# Equilibrium of a uniformly rotating system: temperature and rotation rate of a trapped cloud

## Statement

Consider $N$ identical classical particles of mass $m$ with the Hamiltonian

$$H=\sum_i\left[\frac{p_i^2}{2m}+U(\mathbf r_i)\right]+V(\mathbf r_1,\dots,\mathbf r_N).$$

The trap potential $U$ and the interaction $V$ are invariant under rotations about the $z$ axis, so that $L=\sum_i(x_ip_{yi}-y_ip_{xi})$ is conserved along with $H$. Momenta refer to the laboratory frame, $r_\perp$ is the distance from the axis, and $k$ is Boltzmann's constant. The vector $\boldsymbol\omega=\omega\,\mathbf e_z$ describes anticlockwise rotation, seen from positive $z$, when $\omega>0$.

**1. Distribution.** At prescribed mean values of $H$ and $L$, the entropy is largest for

$$\rho=\frac1Z\exp\left[-\frac{H-\omega L}{kT}\right],\tag{1}$$

provided that some $T>0$ and $\omega$ with finite $Z$ reproduce these mean values.

**2. Rigid rotation.** The mean velocity at $\mathbf r$ is $\boldsymbol\omega\times\mathbf r$. Velocities relative to it are Maxwellian, with the same temperature $T$ at every point.

**3. No Coriolis effect.** The positions are distributed as in a system at rest in the potential

$$U_{\rm eff}=U-\tfrac12m\omega^2r_\perp^2.\tag{2}$$

**4. Chemical potential.** Suppose that each small volume can be treated as a homogeneous fluid of density $n(\mathbf r)$, with chemical potential $\mu(\mathbf r)$ in its own rest frame and without the external potential. Then

$$\mu(\mathbf r)+U(\mathbf r)-\tfrac12m\omega^2r_\perp^2=\text{const}.\tag{3}$$

For an ideal gas with $U(0)=0$ this gives

$$n(\mathbf r)=n(0)\exp\left[\frac{\tfrac12m\omega^2r_\perp^2-U(\mathbf r)}{kT}\right].\tag{4}$$

**5. Fluctuations.** In the distribution (1), with $\delta L=L-\langle L\rangle$,

$$\langle\delta L^2\rangle=kT\left(\frac{\partial\langle L\rangle}{\partial\omega}\right)_{T,N}.\tag{5}$$

**6. Harmonic trap.** An ideal gas in $U=\tfrac12m(w^2r_\perp^2+w_z^2z^2)$ has an equilibrium state for $|\omega|<w$. The cloud is Gaussian, with root-mean-square widths $a$ and $b$ given by

$$a^2=\langle x^2\rangle=\langle y^2\rangle=\frac{kT}{m(w^2-\omega^2)},\qquad b^2=\langle z^2\rangle=\frac{kT}{mw_z^2}.\tag{6}$$

The angular momentum of one atom has mean $\ell$ and standard deviation $\Delta$, where

$$\ell=2m\omega a^2,\qquad \Delta^2=2m^2a^4(w^2+\omega^2).\tag{7}$$

Solving (6) for the parameters of the state gives

$$kT=mw_z^2b^2,\qquad q\equiv\omega^2=w^2-\frac{w_z^2b^2}{a^2}.\tag{8}$$

The widths are even in $\omega$ and leave its sign open. By statement 2, the mean of $v_y$ over the atoms at coordinate $x$ is $\omega x$. Its gradient $g$ therefore equals $\omega$, sign included.

## The inverse problem

### Data

The following values are made for the exercise and rounded as data are. Two thermal clouds, A and B, each contain 10⁵ atoms of $^{87}$Rb, of mass 86.909 amu, and are modelled as classical ideal gases in the state (1). They are held in the same trap, with $w/2\pi$ = 80.0 ± 0.2 Hz and $w_z/2\pi$ = 50.0 ± 0.2 Hz. All quoted errors are independent standard errors, and the mass is taken as free of error.

| Datum | Cloud A | Cloud B |
|---|---|---|
| Radial width $a$ (µm) | 24.4 ± 0.3 | 15.3 ± 0.2 |
| Axial width $b$ (µm) | 27.8 ± 0.3 | 24.1 ± 0.3 |
| Velocity gradient $g$ (s⁻¹) | 340 ± 15 | −65 ± 15 |

The task is to find $T$, $\omega$, $\ell$ and $\Delta$ for each cloud, with their errors, and to test whether shape and flow agree with a single rotation rate.

### Solution

Both temperatures follow from (8). For cloud A, $|\omega|$ is also taken from (8). The gradient fixes the sign, and its magnitude is kept for the test. For cloud B, the value of $q$ is smaller than its own error, as shown in the last section, so $\omega$ is taken from $g$ and the shape serves as the test. Equation (7) then gives $\ell$ and $\Delta$.

| Inferred quantity | Cloud A | Cloud B |
|---|---|---|
| $T$ (nK) | 797 ± 18 | 599 ± 16 |
| $\omega/2\pi$ (Hz) | 56.2 ± 1.0 | -10.3 ± 2.4 |
| $\ell/\hbar$ | 575 ± 23 | -41.6 ± 9.7 |
| $\Delta/\hbar$ | 708 ± 21 | 229.6 ± 6.1 |

The classical treatment presupposes $n(0)\lambda^3\ll1$ and $\hbar w,\hbar w_z\ll kT$. Here $\lambda=h/\sqrt{2\pi mkT}$, and $n(0)=N/[(2\pi)^{3/2}a^2b]$ for a Gaussian cloud. The inferred states meet these premises: $n(0)\lambda^3$ is 0.0035 for A and 0.016 for B, while $\hbar w/kT$ is 0.0048 and 0.0064, and $w_z<w$.

## Proofs

### Maximum entropy

Let $S[\rho]=-k\int\rho\ln\rho\,d\Gamma$, with $d\Gamma=d^{3N}r\,d^{3N}p/(N!\,h^{3N})$. Let $\rho'$ be any normalised distribution with the same mean values $E=\langle H\rangle$ and $\langle L\rangle$ as (1). The inequality $\ln s\le s-1$, applied to $s=\rho/\rho'$, gives $\int\rho'\ln(\rho/\rho')\,d\Gamma\le0$. Hence

$$S[\rho']\le-k\int\rho'\ln\rho\,d\Gamma=k\ln Z+\frac{E-\omega\langle L\rangle}{T}=S[\rho],$$

with equality for $\rho'=\rho$. This proves statement 1.

With $\beta=1/kT$, the definition of $Z$ gives $d\ln Z=-(E-\omega\langle L\rangle)\,d\beta+\beta\langle L\rangle\,d\omega$. Inserting this into the differential of $S[\rho]$ leaves

$$T\,dS=dE-\omega\,d\langle L\rangle,$$

which identifies $T$ as the thermodynamic temperature.

### Velocities and positions

For each particle, $\boldsymbol\omega\cdot(\mathbf r\times\mathbf p)=\mathbf p\cdot(\boldsymbol\omega\times\mathbf r)$ and $|\boldsymbol\omega\times\mathbf r|^2=\omega^2r_\perp^2$. Completing the square gives

$$H-\omega L=\sum_i\left[\frac{(\mathbf p_i-m\,\boldsymbol\omega\times\mathbf r_i)^2}{2m}+U_{\rm eff}(\mathbf r_i)\right]+V.\tag{9}$$

At fixed positions, each relative velocity $\mathbf u=\mathbf p/m-\boldsymbol\omega\times\mathbf r$ is therefore Gaussian, with zero mean and variance $kT/m$ per component. This distribution is independent of position, which proves statement 2.

Expression (9) is also the Hamiltonian in the frame rotating at $\omega$. Hamilton's equations in that frame give $\dot{\mathbf r}=\mathbf u$ and

$$m\dot{\mathbf u}=-\nabla(U_{\rm eff}+V)+2m\,\mathbf u\times\boldsymbol\omega.$$

The Coriolis term comes from the momentum shift $m\,\boldsymbol\omega\times\mathbf r$ in (9). In the integral over all momenta, this shift is removed by a change of variable with unit Jacobian, and each particle contributes $(2\pi mkT)^{3/2}$ whatever its position. The remaining weight is $\exp[-\beta(\sum_iU_{\rm eff}(\mathbf r_i)+V)]$, which proves statement 3.

### Local chemical potential

By statement 3, the density is that of a fluid at rest in $U_{\rm eff}$. Under the premise of statement 4 it minimises

$$\int\left[f(n,T)+nU_{\rm eff}\right]d^3r$$

at fixed $\int n\,d^3r$, where $f$ is the free energy per volume of the homogeneous fluid. Variation of $n$, with $\mu=\partial f/\partial n$, gives (3). For an ideal gas $\mu=kT\ln(n\lambda^3)$, and (4) follows.

### Fluctuations

Differentiating $Z=\int e^{-\beta(H-\omega L)}d\Gamma$ at fixed $T$ and $N$ gives

$$\frac{\partial\ln Z}{\partial\omega}=\beta\langle L\rangle,\qquad\frac{\partial^2\ln Z}{\partial\omega^2}=\beta^2\left(\langle L^2\rangle-\langle L\rangle^2\right).$$

Substituting the first relation into the second yields (5).

### The harmonic trap

Here $U_{\rm eff}=\tfrac12m[(w^2-\omega^2)r_\perp^2+w_z^2z^2]$. The density (4) is normalisable for $|\omega|<w$ and has the variances (6). The Gaussian integrals give $Z=Z_1^N/N!$, with

$$Z_1=\frac{(kT/\hbar)^3}{w_z(w^2-\omega^2)}.$$

The atoms are independent, so $\langle L\rangle=N\ell$ and $\langle\delta L^2\rangle=N\Delta^2$. Therefore

$$\ell=kT\frac{\partial\ln Z_1}{\partial\omega}=\frac{2kT\omega}{w^2-\omega^2},\qquad\Delta^2=kT\frac{\partial\ell}{\partial\omega}=\frac{2(kT)^2(w^2+\omega^2)}{(w^2-\omega^2)^2}.$$

Eliminating $kT$ with (6) gives (7).

Because $a$ grows with $|\omega|$ at fixed $T$, the response $\partial\ell/\partial\omega$ exceeds the moment of inertia per atom, $2ma^2$. The ratio is $(w^2+\omega^2)/(w^2-\omega^2)$, which is 2.94 for cloud A. In the distribution (1), the total angular momentum of that cloud has the relative spread $\Delta/(|\ell|\sqrt N)$ = 0.39 %.

## Propagation of errors

### Inversion from the shape

Errors are propagated to first order. Write $s_X$ for the standard error of a quantity $X$ and $\epsilon_X=s_X/|X|$ for its relative error. For $\omega\ne0$ define

$$R=\frac{w^2-\omega^2}{\omega^2}.$$

Differentiating (8) gives

$$\frac{dT}{T}=2\frac{dw_z}{w_z}+2\frac{db}{b},\qquad \frac{dq}{2}=\omega\,d\omega=w\,dw+(w^2-\omega^2)\left(\frac{da}{a}-\frac{db}{b}-\frac{dw_z}{w_z}\right),\tag{10}$$

and differentiating (7) gives

$$\frac{d\ell}{\ell}=\frac{d\omega}{\omega}+2\frac{da}{a},\qquad\frac{d\Delta}{\Delta}=2\frac{da}{a}+\frac{w\,dw+\omega\,d\omega}{w^2+\omega^2}.\tag{11}$$

With $w^2=(1+R)\,\omega^2$, these relations yield the sensitivities $c_{Xj}=\partial\ln|X|/\partial\ln j$ of each result $X$ to each datum $j$:

| $X$ | $j=w$ | $j=w_z$ | $j=a$ | $j=b$ |
|---|---|---|---|---|
| $T$ | $0$ | $2$ | $0$ | $2$ |
| $\omega$ | $1+R$ | $-R$ | $R$ | $-R$ |
| $\ell$ | $1+R$ | $-R$ | $2+R$ | $-R$ |
| $\Delta$ | $\frac{2+2R}{2+R}$ | $-\frac{R}{2+R}$ | $\frac{4+3R}{2+R}$ | $-\frac{R}{2+R}$ |

For independent data the cross terms average to zero, so that

$$\epsilon_X^2=\sum_jc_{Xj}^2\,\epsilon_j^2,\qquad\frac{\operatorname{Cov}(X,Y)}{XY}=\sum_jc_{Xj}\,c_{Yj}\,\epsilon_j^2.\tag{12}$$

Cloud A has $R$ = 1.03. Equation (12) gives relative errors of 2.3 % in $T$, 1.8 % in $\omega$, 3.9 % in $\ell$ and 2.9 % in $\Delta$. The two widths supply 87 % of the variance of $\omega$.

The estimates of $T$ and $\omega$ share the data $b$ and $w_z$: an overestimate of either raises $T$ and lowers $|\omega|$. For $\omega>0$ their correlation coefficient is

$$-\frac{2R\,(\epsilon_b^2+\epsilon_{w_z}^2)}{\epsilon_T\,\epsilon_\omega},$$

which is −0.66 for cloud A.

An error in the length scale that multiplies both widths by $1+\eta$ is common to $a$ and $b$ and lies outside the independent errors of (12). By (7) and (8), it leaves the $\omega$ inferred from the shape unchanged and multiplies $T$, $\ell$ and $\Delta$ by $(1+\eta)^2$.

The shape of cloud A gives $\omega$ = 352.9 ± 6.4 s⁻¹. This differs from the gradient $g$ by 0.79 times the combined error $\sqrt{s_\omega^2+s_g^2}$. Shape and flow thus agree with one rotation rate within one standard error.

### Slow rotation

As $\omega\to0$, $R$ diverges, and with it the sensitivities of $\omega$. The error of $q$ stays finite, since (10) gives

$$s_q=2\sqrt{w^4\epsilon_w^2+(w^2-q)^2\left(\epsilon_a^2+\epsilon_b^2+\epsilon_{w_z}^2\right)}.\tag{13}$$

Linearising $|\omega|=\sqrt q$ requires $s_q\ll q$. Cloud A has $s_q/q$ = 0.036. For cloud B,

$q/4\pi^2$ = 197 ± 232 Hz²,

so its shape is compatible with no rotation. At two standard errors the shape gives the upper limit $\sqrt{q+2s_q}/2\pi$ = 26 Hz for $|\omega|/2\pi$.

Define the resolution $\omega_{\rm res}$ of the shape method as the rate whose square equals $s_q$ at $q=0$. From (13),

$$\omega_{\rm res}=\sqrt2\,w\left(\epsilon_w^2+\epsilon_{w_z}^2+\epsilon_a^2+\epsilon_b^2\right)^{1/4}.$$

Halving $\omega_{\rm res}$ by a uniform improvement of the data requires errors four times smaller. With the errors of cloud B, $\omega_{\rm res}/2\pi$ = 15 Hz, which exceeds the magnitude of the rate given by its gradient.

The flat minimum of the aspect ratio $a/b=w_z/\sqrt{w^2-\omega^2}$ at $\omega=0$ is what limits the shape method. The figure shows this ratio, which follows from (6), for $w/2\pi$ = 80.0 Hz and $w_z/2\pi$ = 50.0 Hz, with the measured ratios of the two clouds placed at $\omega=g$. Cloud B, at -10.3 Hz, barely departs from the value $w_z/w$ = 0.625 of a cloud at rest, whereas cloud A, at 54.1 Hz, lies on the steep flank, where the shape is sensitive to $|\omega|$.

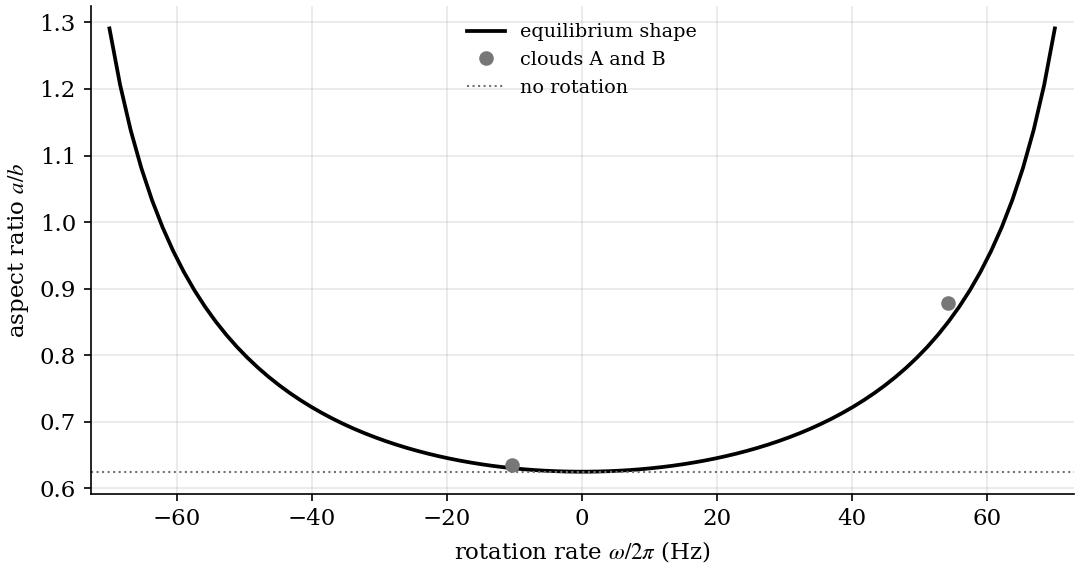

The gradient is linear in $\omega$, so its error carries over unchanged, $s_\omega=s_g$. With $\omega=g$ independent of $a$ and $w$, equation (11) gives the errors listed for cloud B:

$$\epsilon_\ell^2=\frac{s_g^2}{g^2}+4\epsilon_a^2,\qquad\epsilon_\Delta^2=4\epsilon_a^2+\frac{w^4\epsilon_w^2+g^2s_g^2}{(w^2+g^2)^2}.$$

The difference $q-g^2$ for this cloud is 0.38 times its error $\sqrt{s_q^2+4g^2s_g^2}$, so shape and flow again agree. The gradient lies 4.3 standard errors below zero, and cloud B is inferred to rotate clockwise as seen from positive $z$.